Valence band edges of a wurtzite nitride at Γ: comments in the margin

The annotated lines:

E₉ = Δ₁ + Δ₂   (one Γ9 doublet)
E± = (Δ₁ − Δ₂)/2 ± √[((Δ₁ − Δ₂)/2)² + 2Δ₃²]   (two Γ7 doublets)

COMMON GROUND

[1] On "measured from the pz-like level"

The crystal is unstrained, no external field acts, and k = 0. Energies are electron energies, counted upwards. The z axis is the c axis. Three real orbital states |x>, |y>, |z> transform like x, y, z under the point group C6v, and each carries spin up or down. These six states are taken as a closed space. The zero of energy is the |z> level without spin-orbit coupling, and Δ₁ is the height of the |x>, |y> level above it. Δ₁ may have either sign.

[2] On "the operators L"

In this space L is defined by its matrix elements, (La)bc = −i εabc, where a, b, c run over x, y, z. For instance, Lz|x> = i|y> and Lz|y> = −i|x>. The matrices obey [Lx, Ly] = iLz and its cyclic forms, and Lx² + Ly² + Lz² = 2. They carry no factor ħ. The definition needs the transformation behaviour of the three states and no spherical atom. The Pauli matrices σx, σy, σz act on the spin.

[3] On "three parameters"

Any Hermitian operator on the six states has the form H₀ + σxMx + σyMy + σzMz, where H₀ and the M's are Hermitian 3 × 3 orbital matrices. Time reversal conjugates the matrices in the real orbital basis and reverses each σ. Invariance therefore makes H₀ real and symmetric, and makes each M imaginary and antisymmetric. An imaginary antisymmetric Hermitian 3 × 3 matrix is a real combination of Lx, Ly and Lz. The spin-dependent part is thus a sum of terms gab σa Lb with real gab.

Now apply the rotation by 60° about c. In H₀, the elements that join z to x and y turn like a vector, so they vanish. The traceless symmetric part in the xy plane turns through 120°, so it vanishes as well. What remains is a constant and a multiple of Lz². With the chosen zero, H₀ = Δ₁Lz².

For gab the same rotation removes the elements between z and the plane. It leaves σzLz, σxLx + σyLy and σxLy − σyLx. The mirror x → −x preserves the x component of the axial vectors L and σ and reverses their y and z components. The last combination changes sign and drops out. Hence

H = Δ₁Lz² + Δ₂Lzσz + Δ₃(Lxσx + Lyσy).

This defines Δ₂ and Δ₃, including their signs.

[4] On "the spin-orbit splitting"

If Δ₂ = Δ₃ = δ/3, the spin-dependent part is (δ/3) L·σ. With S = σ/2 and J = L + S, L·σ = J² − L² − S². Its values are 1 for J = 3/2 and −2 for J = 1/2. The distance between them is 3, so δ is the full splitting at Δ₁ = 0. The annotated lines then give δ/3 twice and −2δ/3 once, as they must.

FIRST DERIVATION: STATES AND BLOCKS

[5] On "good quantum number"

Put |±1> = ∓(|x> ± i|y>)/√2 and |0> = |z>. These are eigenstates of Lz with eigenvalues ±1 and 0. Define L± = Lx ± iLy and σ± = (σx ± iσy)/2. Multiplying out gives

Lxσx + Lyσy = L₊σ₋ + L₋σ₊.

Each product raises one angular momentum by one unit and lowers the other by one unit. The sum m of the orbital eigenvalue and the spin value ±1/2 is therefore conserved by H. The six states sort themselves as follows.

m = 3/2: |1,↑>
m = 1/2: |1,↓> and |0,↑>
m = −1/2: |−1,↑> and |0,↓>
m = −3/2: |−1,↓>

By convention the pair m = ±3/2 is labelled Γ9 and the pairs m = ±1/2 are labelled Γ7.

[6] On "the Γ9 state is already diagonal"

The states with m = ±3/2 have no partner of equal m. In both of them the orbital and spin signs agree, so Lz² = 1 and Lzσz = 1. The Δ₃ term gives zero, since it would have to raise an orbital state or a spin that is already at its top, or lower one already at its bottom. Hence E₉ = Δ₁ + Δ₂ for both states.

[7] On "the factor √2"

For an angular momentum of one unit, L₋|1> = √2|0>. The definition in [2] confirms it: Lx|y> = i|z> and Ly|x> = −i|z>, so L₋(|x> + i|y>) = −2|z>, and the prefactor −1/√2 turns this into √2|z>. The spin factor is σ₊|↓> = |↑>. The coupling between |1,↓> and |0,↑> is therefore √2Δ₃.

[8] On "diagonalise the 2 × 2 block"

In |1,↓> the orbital and spin signs differ, so Lzσz = −1 and the diagonal element is Δ₁ − Δ₂. In |0,↑> both Lz terms vanish. In the order |1,↓>, |0,↑> the block is

( Δ₁ − Δ₂   √2Δ₃ )
( √2Δ₃      0    )

The block for m = −1/2, in the order |−1,↑>, |0,↓>, has the same elements, because L₊|−1> = √2|0> and σ₋|↑> = |↓>. The determinant condition is

(Δ₁ − Δ₂ − E)(−E) − 2Δ₃² = 0,

that is, E² − (Δ₁ − Δ₂)E − 2Δ₃² = 0.

Completing the square gives (E − (Δ₁ − Δ₂)/2)² = ((Δ₁ − Δ₂)/2)² + 2Δ₃². The two square roots are the two Γ7 energies E₊ and E₋. Each occurs once in either block, hence twice in all.

SECOND DERIVATION: TRACES WITHOUT STATES

[9] On "three numbers determine three levels"

H is invariant under time reversal and acts on states with a single spin 1/2. By Kramers' theorem its levels come in pairs. Let the three pair energies be e₁, e₂, e₃. Then

pₙ = ½ Tr Hⁿ = e₁ⁿ + e₂ⁿ + e₃ⁿ.

The numbers p₁, p₂ and p₃ fix the cubic whose roots are the three energies. A trace can be taken in any basis, so no eigenstate is needed.

The spin traces are ½tr 1 = 1, ½tr σa = 0, ½tr σaσb = δab and ½tr σaσbσc = iεabc. The orbital traces are Tr La² = 2 for each component and Tr Lz⁴ = Tr Lz⁶ = 2.

[10] On "the first two sums"

In p₁ the terms linear in σ vanish, so p₁ = 2Δ₁.

In p₂ the cross terms between H₀ and the spin-dependent part contain one σ and vanish. Cross terms between different components of σ vanish too. What is left is

p₂ = Δ₁²Tr Lz⁴ + Δ₂²Tr Lz² + Δ₃²(Tr Lx² + Tr Ly²) = 2Δ₁² + 2Δ₂² + 4Δ₃².

[11] On "the third sum, where the relative sign enters"

Write H = A + K with A = Δ₁Lz². Since a trace is unchanged by cyclic exchange,

Tr H³ = Tr A³ + 3 Tr A²K + 3 Tr AK² + Tr K³.

The first term contributes 2Δ₁³ to p₃. The second vanishes by its spin trace. For the third, the spin trace replaces K² by Δ₂²Lz² + Δ₃²(Lx² + Ly²), and Lx² + Ly² = 2 − Lz². Its contribution is

3Δ₁[Δ₂²Tr Lz⁴ + Δ₃²Tr(2Lz² − Lz⁴)] = 6Δ₁Δ₂² + 6Δ₁Δ₃².

In K³ the factor εabc requires three different components, so each surviving term carries Δ₂Δ₃². The commutators give Σ εabc LaLb = iLc when summed over a and b. The full sum Σ εabc LaLbLc is then i(Lx² + Ly² + Lz²), with trace 6i. Multiplication by the i of the spin trace gives −6Δ₂Δ₃². Altogether

p₃ = 2Δ₁³ + 6Δ₁Δ₂² + 6Δ₃²(Δ₁ − Δ₂).

[12] On "the cubic factorises"

Newton's identities turn the power sums into the coefficients:

e₁ + e₂ + e₃ = p₁ = 2Δ₁
e₁e₂ + e₂e₃ + e₃e₁ = (p₁² − p₂)/2 = Δ₁² − Δ₂² − 2Δ₃²
e₁e₂e₃ = (p₁³ − 3p₁p₂ + 2p₃)/6 = −2Δ₃²(Δ₁ + Δ₂)

The pair energies are the roots of

E³ − 2Δ₁E² + (Δ₁² − Δ₂² − 2Δ₃²)E + 2Δ₃²(Δ₁ + Δ₂) = 0.

Insert E = Δ₁ + Δ₂. The terms without Δ₃ give (Δ₁ + Δ₂)²[(Δ₁ + Δ₂) − 2Δ₁ + (Δ₁ − Δ₂)] = 0, and the two terms with Δ₃² cancel. Division by this root leaves

(E − Δ₁ − Δ₂)[E² − (Δ₁ − Δ₂)E − 2Δ₃²] = 0.

The quadratic formula applied to the bracket gives E₊ and E₋.

[13] On "which root is Γ9"

The cubic has no symmetry labels. They follow from one more trace. The operator P = (Lz² + Lzσz)/2 equals 1 on the two Γ9 states and 0 on the other four. Under the 60° rotation a state of given m acquires the factor exp(−iπm/3). The factors for m = 3/2 and m = −3/2 are −i and i, and each occurs once among the six states. Since H commutes with the rotation, both states are eigenstates. Time reversal exchanges them, so their energies agree and equal the mean

½ Tr PH = ½(Δ₁Tr Lz⁴ + Δ₂Tr Lz²) = Δ₁ + Δ₂.

The linear factor belongs to Γ9, and the quadratic factor to the two Γ7 doublets.

WHAT EACH ROUTE ASSUMES

[14] On the shared premises

Both routes start from the H of [3]. They share the closed six-state space, the symmetry C6v, time reversal, k = 0, and the absence of strain and fields. Neither assumes that the spin-orbit parameters are small, equal or positive.

[15] On the first route

Beyond H, it assumes the conservation of m, which splits the matrix into blocks of size one and two. It does not invoke Kramers' theorem, since both signs of m are worked out. If a term proportional to σz is added, time reversal is broken but m is still conserved. The blocks remain, with different diagonal elements for the two signs of m.

[16] On the second route

Beyond H, it assumes Kramers pairing, which justifies the factor ½ in pₙ. The energies follow without conservation of m, and the rotation enters at the labels alone. If a term proportional to Lx² − Ly² is added, time reversal survives but m is no longer conserved. Three pair energies still follow from a cubic, whose coefficients are again fixed by p₁, p₂ and p₃. With an added σz term the pairing is lost, and three power sums no longer suffice by this argument.

WEAK SPIN-ORBIT COUPLING

[17] On "very small spin-orbit splitting"

Let Δ₁ be positive, and let Δ₂ and Δ₃ be small compared with it. The quadratic can be written E₊ = Δ₁ − Δ₂ + 2Δ₃²/E₊. Replacing E₊ by Δ₁ in the last term changes the result from third order onwards. The product of the roots is −2Δ₃², so E₋ = −2Δ₃²/E₊. To second order,

E₉ − E₊ = 2Δ₂ − 2Δ₃²/Δ₁,   E₋ = −2Δ₃²/Δ₁.

The splitting of the upper pair is set by Δ₂ in first order. Δ₃ enters in second order, because it couples levels that are already Δ₁ apart.

As a model of an InN-like wurtzite nitride, take the assumed parameters Δ₁ = 40 meV, Δ₂ = 1.5 meV and Δ₃ = 2 meV. The full formulas give

E₉ = 41.50 meV
E₊ = 38.71 meV
E₋ = −0.207 meV

The upper splitting is 2.793 meV. The second-order expression gives 2.800 meV, and the first-order term by itself 3.000 meV. These numbers belong to the model and are not data for InN.

[18] On "Γ9 is the top of the valence band"

Let q(E) = E² − (Δ₁ − Δ₂)E − 2Δ₃². At the Γ9 energy,

q(E₉) = 2[Δ₂(Δ₁ + Δ₂) − Δ₃²].

For Δ₃ ≠ 0 the roots E₊ and E₋ have opposite signs. If Δ₁ + Δ₂ > 0, then E₉ lies above E₋, and the sign of q(E₉) decides its place relative to E₊. Γ9 is the top level if Δ₂(Δ₁ + Δ₂) > Δ₃². The model of [17] meets this condition. A positive Δ₁ does not suffice: with Δ₂ = 0 and Δ₃ ≠ 0, the upper Γ7 doublet is the top.

Δ₃ is varied in the figure, which shows E₉ and E₊ with Δ₁ = 40 meV and Δ₂ = 1.5 meV held fixed. E₉ stays constant while E₊ rises, and the two levels cross at Δ₃ = 7.89 meV. Beyond the crossing the upper Γ7 doublet is the top.

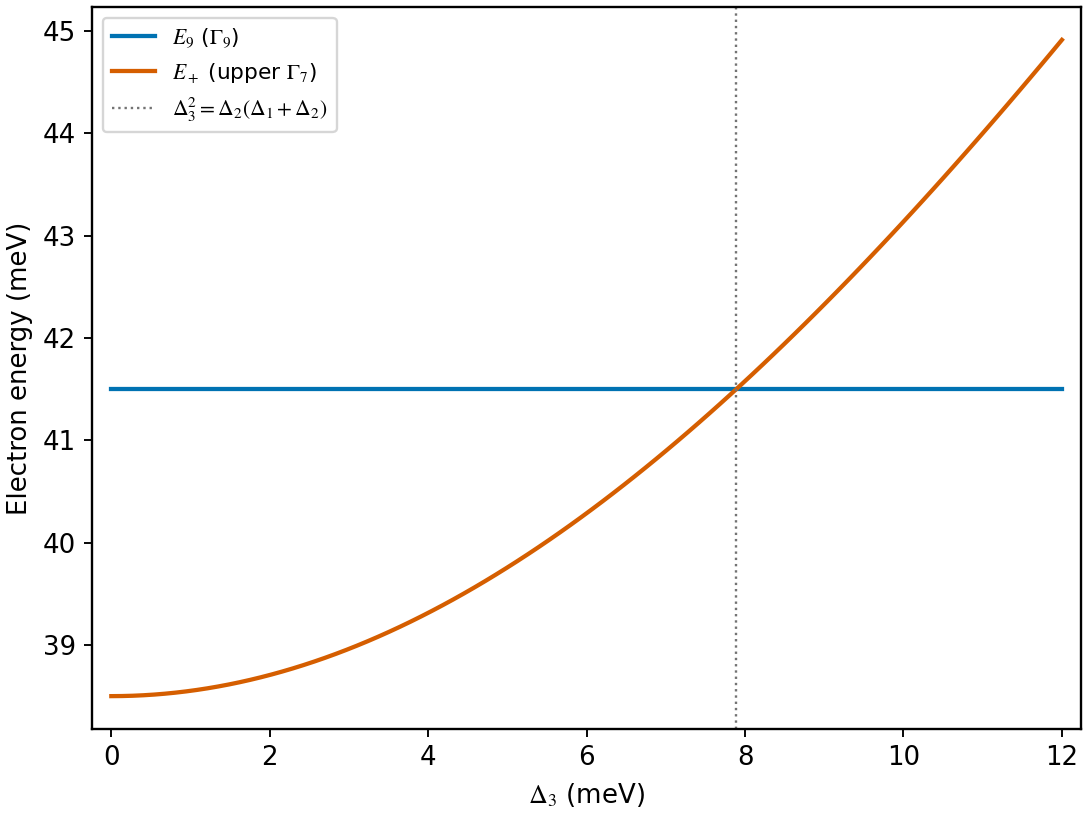

[19] On "the parameters follow from the two splittings"

Let a = E₉ − E₊ and b = E₉ − E₋. The sum and product of the roots give

a + b = Δ₁ + 3Δ₂,   ab = q(E₉) = 2[Δ₂(Δ₁ + Δ₂) − Δ₃²].

Two equations do not determine three parameters. The further assumption Δ₂ = Δ₃ = δ/3 reduces them to

a + b = Δ₁ + δ,   ab = (2/3)Δ₁δ.

Both expressions are unchanged when Δ₁ and δ trade places. The splittings alone therefore cannot tell weak spin-orbit coupling from a weak crystal field.

The states can. The second row of the block in [8] gives √2Δ₃ times the amplitude of |1,↓> equal to E times that of |0,↑>. The pz-like weight of the upper Γ7 state is thus

w = 2Δ₃²/(E₊² + 2Δ₃²).

Keep Δ₁ = 40 meV and take an assumed δ = 5 meV. The splittings are a = 3.19 meV and b = 41.8 meV, with w = 0.0037. Exchanging the two values leaves a and b as they are, but changes w to 0.61.

[20] On "band offset"

From p₁, the mean of the three doublet energies is 2Δ₁/3, whatever the spin-orbit parameters are. Where Γ9 is the top level, the valence band edge lies Δ₁/3 + Δ₂ above this mean. For the model of [17] that is 14.8 meV.

Let two unstrained layers A and B have mean energies V(A) and V(B) on a common scale, with Γ9 on top in both. Their valence band offset is

V(A) − V(B) + [Δ₁/3 + Δ₂](A) − [Δ₁/3 + Δ₂](B).

An offset between means becomes an offset between band edges when the difference of the two brackets is added.